1. The dotted line in (a) marks where phosphorus entering silicon loses energy equally to nuclei and electrons. At 10 keV nuclear stopping is about five times the electronic; at 1000 keV the electronic is about nine times the nuclear. These are ratios at a single energy, while a path length collects every energy down to rest.

2. In (b), the flat line sets the ceiling. Raising both stopping powers by 20% divides every element of path, $dE/(S_n+S_e)$, by 1.2, so the path shortens by $1-1/1.2=16.7\%$ at any initial energy.

3. The other two curves each have one stopping power raised. The one that gains influence with energy must be electronic, so A is electronic alone and C is nuclear alone.

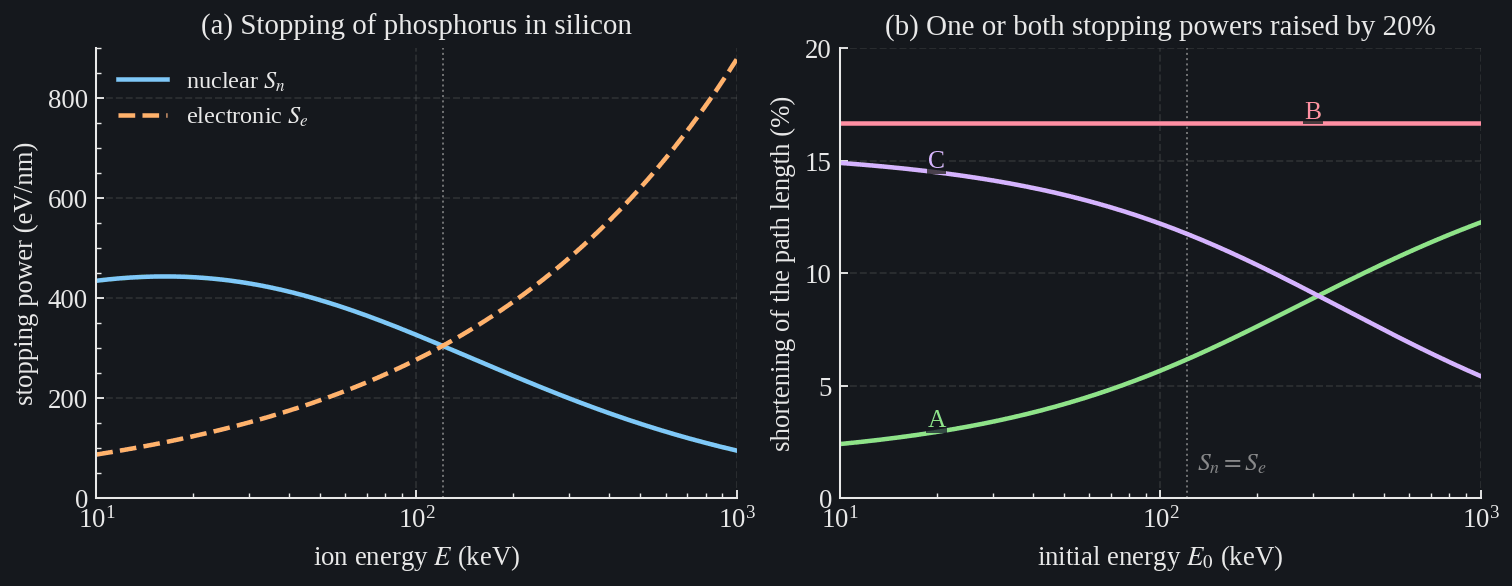

4. A and C meet well to the right of the dotted line. Divide the two energies: the result lies between 2 and 3. An ion that starts where the losses are equal spends the rest of its path where nuclear stopping is the larger, so electronic stopping must lead clearly at entry before it has equal leverage.

5. The right edge shows how long this memory lasts. The ninefold electronic lead at entry has become little more than a factor of two between A and C.

6. Where A and C meet, each rise alone leaves 91% of the path. Independent effects would together leave $0.91\times0.91$, a shortening of 17.2%; B shows 16.7%. The half-point gap is interaction: raising one stopping power reduces the other's share of the loss. For 20% changes it is negligible.

7. Now set a tolerance of 5% on the path. A 20% rise in nuclear stopping exceeds it at every energy drawn. An equal electronic rise stays within it until A reaches the 5% gridline; below that energy, only the nuclear rise has to be included.

This scale holds for path length under continuous slowing in a random solid. Implant depth has somewhat different sensitivities, and channelled ions in a crystalline wafer fall outside the model.